# Where does the decoherence function of pure dephasing come from?

## Question

I model an electron in a semiconductor double quantum dot as a two-level system, with $\sigma_z=+1$ for the left well, $|0\rangle$, and $\sigma_z=-1$ for the right well, $|1\rangle$. Tunnelling is switched off, and the electron couples to harmonic modes, either phonons or the electrical modes of a gate circuit. With $\hbar=k_B=1$,

$$H=\frac{\epsilon}{2}\sigma_z+\sum_k\omega_k b_k^\dagger b_k+\sigma_z\sum_k\left(g_kb_k^\dagger+g_k^*b_k\right).$$

I want to show that $|\rho_{01}(t)|=|\rho_{01}(0)|\,e^{-\Gamma(t)}$, where

$$\Gamma(t)=\int_0^\infty d\omega\,J(\omega)\coth\frac{\omega}{2T}\,\frac{1-\cos\omega t}{\omega^2},\qquad J(\omega)=4\sum_k|g_k|^2\delta(\omega-\omega_k).\tag{1}$$

Can this be derived without expanding in $g_k$, once with operators and once with path integrals? Why does an ohmic bath destroy the coherence, while $J\propto\omega^3$ leaves part of it? And what does each derivation assume?

## Answer

### The common starting point

Take $[b_k,b_l^\dagger]=\delta_{kl}$ and $\omega_k>0$. Let the initial state be the product $\rho(0)\otimes\prod_k\rho_k$, with each mode in the thermal state $\rho_k\propto e^{-\omega_kb_k^\dagger b_k/T}$.

Since $\sigma_z$ commutes with $H$, the populations of the wells are constant. For $\sigma_z=s=\pm1$, mode $k$ evolves under

$$H_{k,s}=\omega_kb_k^\dagger b_k+s\left(g_kb_k^\dagger+g_k^*b_k\right).$$

The element $\rho_{01}$ has $s=+1$ acting from the left and $s=-1$ from the right. Operators of different modes commute, so the trace over the bath factorises:

$$\rho_{01}(t)=\rho_{01}(0)\,e^{-i\epsilon t}\prod_kF_k,\qquad F_k=\operatorname{Tr}\left[e^{-iH_{k,+}t}\rho_k\,e^{iH_{k,-}t}\right].\tag{2}$$

Each route computes $F_k$ from this definition. I drop the mode index on $\omega$, $g$, $b$ and $H_s$.

### Route 1: displacement operators

**Diagonalise.** Define $D(\alpha)=\exp(\alpha b^\dagger-\alpha^*b)$. The commutator of $b$ and $b^\dagger$ is a number, so the Baker–Campbell–Hausdorff formula gives

$$D^\dagger(\alpha)\,b\,D(\alpha)=b+\alpha,\qquad D(\alpha)D(\alpha')=e^{i\operatorname{Im}(\alpha\alpha'^*)}D(\alpha+\alpha').$$

With $\lambda=g/\omega$ and $\hat n=b^\dagger b$, completing the square yields

$$H_s=\omega\,(b^\dagger+s\lambda^*)(b+s\lambda)-\omega|\lambda|^2=D^\dagger(s\lambda)\,\omega\hat n\,D(s\lambda)-\omega|\lambda|^2 .$$

**Exponentiate.** The propagator is therefore

$$e^{-iH_st}=e^{i\omega|\lambda|^2t}\,D(-s\lambda)\,e^{-i\omega t\hat n}\,D(s\lambda).$$

Move the free evolution to the left with $e^{i\omega t\hat n}D(\alpha)e^{-i\omega t\hat n}=D(\alpha e^{i\omega t})$, and merge the two displacements:

$$e^{-iH_st}=e^{i\varphi}\,e^{-i\omega t\hat n}D(s\alpha),\qquad \alpha=\lambda\left(1-e^{i\omega t}\right),\qquad\varphi=|\lambda|^2(\omega t-\sin\omega t).$$

The two positions of the electron displace the mode in opposite directions. Neither $\varphi$ nor the free evolution depends on $s$, so both cancel in (2):

$$F_k=\operatorname{Tr}\left[\rho_kD(\xi)\right],\qquad \xi=2\alpha,\qquad|\xi|^2=\frac{8|g|^2}{\omega^2}(1-\cos\omega t).\tag{3}$$

**Average.** In normal order, $D(\xi)=e^{-|\xi|^2/2}e^{\xi b^\dagger}e^{-\xi^*b}$. A diagonal element in the number basis picks out equal powers of $b^\dagger$ and $b$, and $\langle n|b^{\dagger m}b^m|n\rangle=n!/(n-m)!$. Hence

$$\langle n|D(\xi)|n\rangle=e^{-|\xi|^2/2}\sum_{m=0}^n\binom nm\frac{(-|\xi|^2)^m}{m!}.\tag{4}$$

The thermal weights are $p_n=(1-z)z^n$ with $z=e^{-\omega/T}$. Differentiating the geometric series $m$ times gives

$$\sum_np_n\binom nm=\bar n^{\,m},\qquad\bar n=\frac{z}{1-z}.$$

The sum over $m$ is then an exponential series, and $F_k=e^{-|\xi|^2(\bar n+1/2)}$. With $2\bar n+1=\coth(\omega/2T)$,

$$F_k=\exp\left[-\frac{4|g|^2}{\omega^2}\coth\frac{\omega}{2T}\,(1-\cos\omega t)\right].\tag{5}$$

Multiplying over the modes adds the exponents, which is (1). The factor 4 in $J$ is the square of the difference between the two eigenvalues of $\sigma_z$.

### Route 2: the forward and backward path integral

**Write the action.** Absorb the phase of $g$ into $b$ and introduce the coordinate $q=(b+b^\dagger)/\sqrt{2\omega}$ of an oscillator of unit mass. Up to a constant that cancels in (2), $H_s$ has the action

$$S_s[q]=\int_0^td\tau\left(\tfrac12\dot q^2-\tfrac12\omega^2q^2-s\,c\,q\right),\qquad c=\sqrt{2\omega}\,|g|.$$

The qubit stays at $s=+1$ on the forward path and at $s=-1$ on the backward path. The factor $F_k$ is the Feynman–Vernon influence functional for this pair:

$$F_k=\int dq_f\,dq_0\,dq_0'\;\rho_k(q_0,q_0')\int\mathcal Dq\,\mathcal Dq'\;e^{iS_+[q]-iS_-[q']}.$$

The paths start at $q_0$ and $q_0'$, and the trace makes both end at $q_f$.

**Integrate out the mean path.** Set $X=(q+q')/2$ and $y=q-q'$, a change of variables with unit Jacobian. The common endpoint means $y(t)=0$. After an integration by parts,

$$S_+-S_-=\int_0^td\tau\left(\dot X\dot y-\omega^2Xy-2cX\right)=\Big[X\dot y\Big]_0^t-\int_0^td\tau\,X\left(\ddot y+\omega^2y+2c\right).$$

This is linear in $X$. Integrating over $X$ at intermediate times gives delta functions that impose the equation of motion, and integrating over $X(t)=q_f$ imposes a second final condition:

$$\ddot y+\omega^2y=-2c,\qquad y(t)=\dot y(t)=0.\tag{6}$$

The unique solution is $y(\tau)=-(2c/\omega^2)\,[1-\cos\omega(t-\tau)]$, with initial values

$$y_0=-\frac{2c}{\omega^2}(1-\cos\omega t),\qquad\dot y_0=\frac{2c}{\omega}\sin\omega t.$$

To fix the normalisation, divide the time into $N$ steps. The integrals over $X_1,\dots,X_N$ give $N$ delta functions, which determine $y_{N-1},\dots,y_0$ one after another from $y_N=0$. Their arguments are linear in the $y_j$, with coefficients independent of $c$, so the resulting prefactor is independent of $c$. At $c=0$ we have $F_k=\operatorname{Tr}\rho_k=1$, so the prefactor is 1. One ordinary integral remains:

$$F_k=\int dX_0\;\rho_k\!\left(X_0+\frac{y_0}{2},\,X_0-\frac{y_0}{2}\right)e^{-iX_0\dot y_0}.\tag{7}$$

**Find the thermal kernel.** The kernel $\rho_k(q,q')$ is proportional to a path integral over imaginary time $0\le u\le\beta=1/T$, with action $S_E=\frac12\int du\,[(dQ/du)^2+\omega^2Q^2]$. The stationary path from $q'$ to $q$ is

$$Q(u)=\frac{q'\sinh\omega(\beta-u)+q\sinh\omega u}{\sinh\omega\beta}.$$

The action is quadratic, so fluctuations about this path contribute a factor independent of the endpoints. On the path itself,

$$S_E=\frac12\left[Q\frac{dQ}{du}\right]_0^\beta=\omega\theta X^2+\frac{\omega y^2}{4\theta},\qquad\theta=\tanh\frac{\omega}{2T}.$$

Unit trace then fixes $\rho_k=\sqrt{\omega\theta/\pi}\;e^{-S_E}$.

**Do the last integral.** Equation (7) is now the Fourier transform of a Gaussian:

$$F_k=\exp\left[-\frac{\dot y_0^2+\omega^2y_0^2}{4\omega\theta}\right].\tag{8}$$

The initial values give

$$\dot y_0^2+\omega^2y_0^2=\frac{8c^2}{\omega^2}(1-\cos\omega t)=\frac{16|g|^2}{\omega}(1-\cos\omega t).$$

Substituting this in (8) reproduces (5), and the product over modes again gives (1).

### Ohmic and cubic baths

Replace the modes by a continuum with $J=A\omega e^{-\omega/W}$, where $A$ is dimensionless and $W$ is a cutoff. Expand $\coth(\omega/2T)=1+2\sum_{n\ge1}e^{-n\omega/T}$. All terms of the integrand are non-negative, so they may be integrated one by one with

$$\int_0^\infty d\omega\,e^{-a\omega}\,\frac{1-\cos\omega t}{\omega}=\frac12\ln\left(1+\frac{t^2}{a^2}\right),\qquad a>0.$$

This holds because both sides vanish at $t=0$ and have the time derivative $t/(a^2+t^2)$. With $x=Tt$ and $\kappa=T/W$,

$$\Gamma=\frac A2\ln(1+W^2t^2)+A\,L(\kappa),\qquad L(\kappa)=\sum_{n=1}^\infty\ln\left[1+\frac{x^2}{(n+\kappa)^2}\right].\tag{9}$$

The Weierstrass product for Euler's gamma function $\Gamma_{\rm E}$ sums the series:

$$L(\kappa)=2\ln\frac{\Gamma_{\rm E}(1+\kappa)}{|\Gamma_{\rm E}(1+\kappa+ix)|}.$$

For $T\ll W$, replace $L(\kappa)$ by $L(0)$ and use $\prod_{n\ge1}(1+x^2/n^2)=\sinh(\pi x)/(\pi x)$:

$$\boxed{\;\Gamma\simeq\frac A2\ln(1+W^2t^2)+A\ln\frac{\sinh\pi Tt}{\pi Tt}\;}\tag{10}$$

To bound the error, apply the concavity inequality $\ln(1+r\eta)\ge r\ln(1+\eta)$ to each term, with $\eta=x^2/n^2$ and $r=n^2/(n+\kappa)^2\le1$. Since $r\ge(1+\kappa)^{-2}$,

$$\frac{L(0)}{(1+\kappa)^2}\le L(\kappa)\le L(0).$$

At any time, then, (10) exceeds (9) by at most a fraction $2\kappa$ of its thermal term. For $Tt\gg1$, (10) grows as $\pi ATt$, and the coherence decays to zero.

For a general continuum, suppose that

$$\Gamma_\infty=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\coth\frac{\omega}{2T}\tag{11}$$

is finite. The Riemann–Lebesgue lemma then removes the cosine term of (1) as $t\to\infty$, so $\Gamma\to\Gamma_\infty$. At $T>0$ the integrand of (11) behaves as $2TJ/\omega^3$ near zero frequency. That is not integrable for an ohmic bath, but it is for a cubic one. For $J=B\omega^3e^{-\omega/W}/W^2$, the same expansion of the hyperbolic cotangent gives

$$\Gamma_\infty=B\left[1+2\kappa^2\sum_{n=1}^\infty\frac1{(n+\kappa)^2}\right],$$

and a fraction $e^{-\Gamma_\infty}$ of the coherence survives.

### Numbers for a model double dot

Take $T$ = 0.1 K and restore $\hbar$ and $k_B$ in the numerical values. The bath parameters below are assumed, so the results belong to the model.

**Gate circuit.** Assume an ohmic bath with $A$ = 0.01 and $\hbar W$ = 1 meV, which makes $\kappa$ = 0.00862. At $t$ = 1 ns, (9) gives $\Gamma$ = 0.4399 and (10) gives 0.4405. The long-time decay constant is $\hbar/(\pi Ak_BT)$ = 2.43 ns.

The ohmic $\Gamma(t)$ never stops growing: it rises quadratically at first, logarithmically beyond $t\sim1/W$ and linearly beyond $t\sim\hbar/k_BT$, with (9) and (10) indistinguishable on the scale of the plot. For the cubic bath $J=B\omega^3e^{-\omega/W}/W^2$, (1) instead levels off at $\Gamma_\infty\approx B$ after a few times $1/W$. All curves use $T$ = 0.1 K, $\hbar W$ = 1 meV and $A=B$ = 0.01.

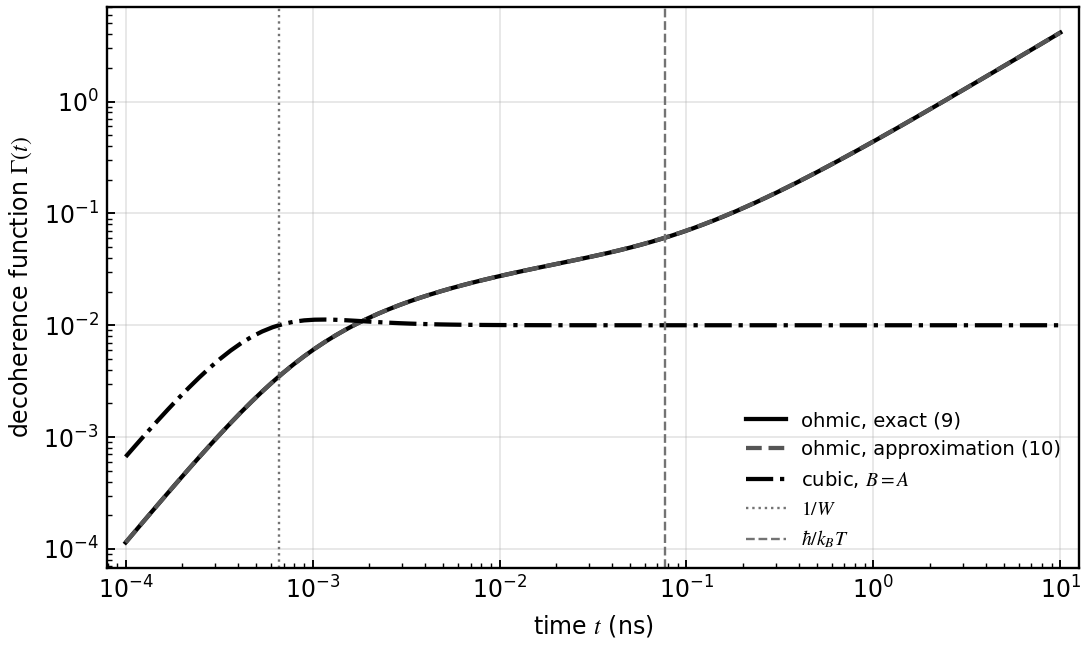

**Phonons.** Let longitudinal phonons with $\omega=vk$, in an isotropic crystal of mass density $\mu$ and volume $V$, shift the electron's energy by $\Xi$ times the local dilatation. Each mode has a dilatation amplitude $\sqrt{k/(2\mu Vv)}$. Take the two orbitals as orthogonal, with densities proportional to $e^{-|\mathbf r\mp\mathbf d/2|^2/\ell^2}$ and hence a form factor $e^{-k^2\ell^2/4}$. Half the difference of the two energy shifts gives

$$|g_{\mathbf k}|^2=\frac{\Xi^2k}{2\mu Vv}\,e^{-k^2\ell^2/2}\sin^2\frac{\mathbf k\cdot\mathbf d}{2}.$$

This coupling is odd in $\mathbf k$, while the half-sum is even. They act on different combinations $b_{\mathbf k}\pm b_{-\mathbf k}$, so the half-sum cancels from (2). Summing over modes with $V\int d^3k/(2\pi)^3$,

$$J(\omega)=\frac{\Xi^2\omega^3}{2\pi^2\mu v^5}\,e^{-\omega^2\ell^2/2v^2}\left[1-\frac{\sin(\omega d/v)}{\omega d/v}\right].$$

The bracket turns $\omega^3$ into $\omega^5$ for $\omega\ll v/d$, so (11) converges. With $p=k\ell$ and the constants restored,

$$\Gamma_\infty=\frac{\Xi^2}{2\pi^2\hbar\mu v^3\ell^2}\int_0^\infty dp\;p\,e^{-p^2/2}\left[1-\frac{\sin(pd/\ell)}{pd/\ell}\right]\coth\frac{\hbar vp}{2\ell k_BT}.$$

Assume $\Xi$ = 10 eV, $\mu$ = 5000 kg/m³, $v$ = 5000 m/s, $\ell$ = 5 nm and $d$ = 50 nm. Then $\Gamma_\infty$ = 0.0781, and the phonons by themselves leave a fraction 0.925 of $|\rho_{01}|$. With both baths present, the spectral densities add, and so do the exponents.

### What each route assumes

**Both routes** use a conserved $\sigma_z$, independent harmonic modes, a coupling linear in $b_k$ and $b_k^\dagger$, and an initial product state with a thermal bath. Neither expands in $g_k$ or discards the memory of the bath. Under these premises (1) holds at any coupling, temperature and time for which its integral converges.

**Route 1** rests on the commutator $[b,b^\dagger]=1$, which closes the algebra of displacements, and on a constant $g$, which lets one fixed shift $g/\omega$ diagonalise $H_s$. The thermal state enters after (3), so (3) holds for any state of the mode. This has two consequences:

- For the number state $n=1$, (4) gives $F_k=(1-|\xi|^2)\,e^{-|\xi|^2/2}$, which vanishes at $|\xi|=1$. The exponential form (5) thus depends on the thermal weights.
- If the bath equilibrates with the electron in the left well, and the superposition is then prepared instantaneously, the mode starts in $D^\dagger(\lambda)\rho_kD(\lambda)$. The composition rule multiplies (5) by the phase $e^{4i|\lambda|^2\sin\omega t}$, leaving $\Gamma$ unchanged.

**Route 2** rests on the time-sliced path integral and on a quadratic action, which makes $S_+-S_-$ linear in $X$. The thermal state enters after (7), through its Gaussian kernel. The steps leading to (8) do not need a constant coupling. For $c\to cf(\tau)$ with real $f$, the solution of (6) has

$$\dot y_0-i\omega y_0=2c\int_0^td\tau\,f(\tau)\,e^{i\omega\tau},$$

so that

$$\Gamma=\frac12\int_0^\infty d\omega\,J(\omega)\coth\frac{\omega}{2T}\left|\int_0^td\tau\,f(\tau)\,e^{i\omega\tau}\right|^2.$$

Reversing the sign of the coupling at $t/2$, an echo, replaces $1-\cos\omega t$ in (1) by $8\sin^4(\omega t/4)$.

**The closed forms** add premises that neither route needs. Equation (9) takes an ohmic continuum with an exponential cutoff, and (10) also takes $T\ll W$. For finitely many modes, (5) gives $\Gamma\le8\sum_k|g_k|^2\coth(\omega_k/2T)/\omega_k^2$ at all times, so decay of the coherence to zero requires infinitely many modes.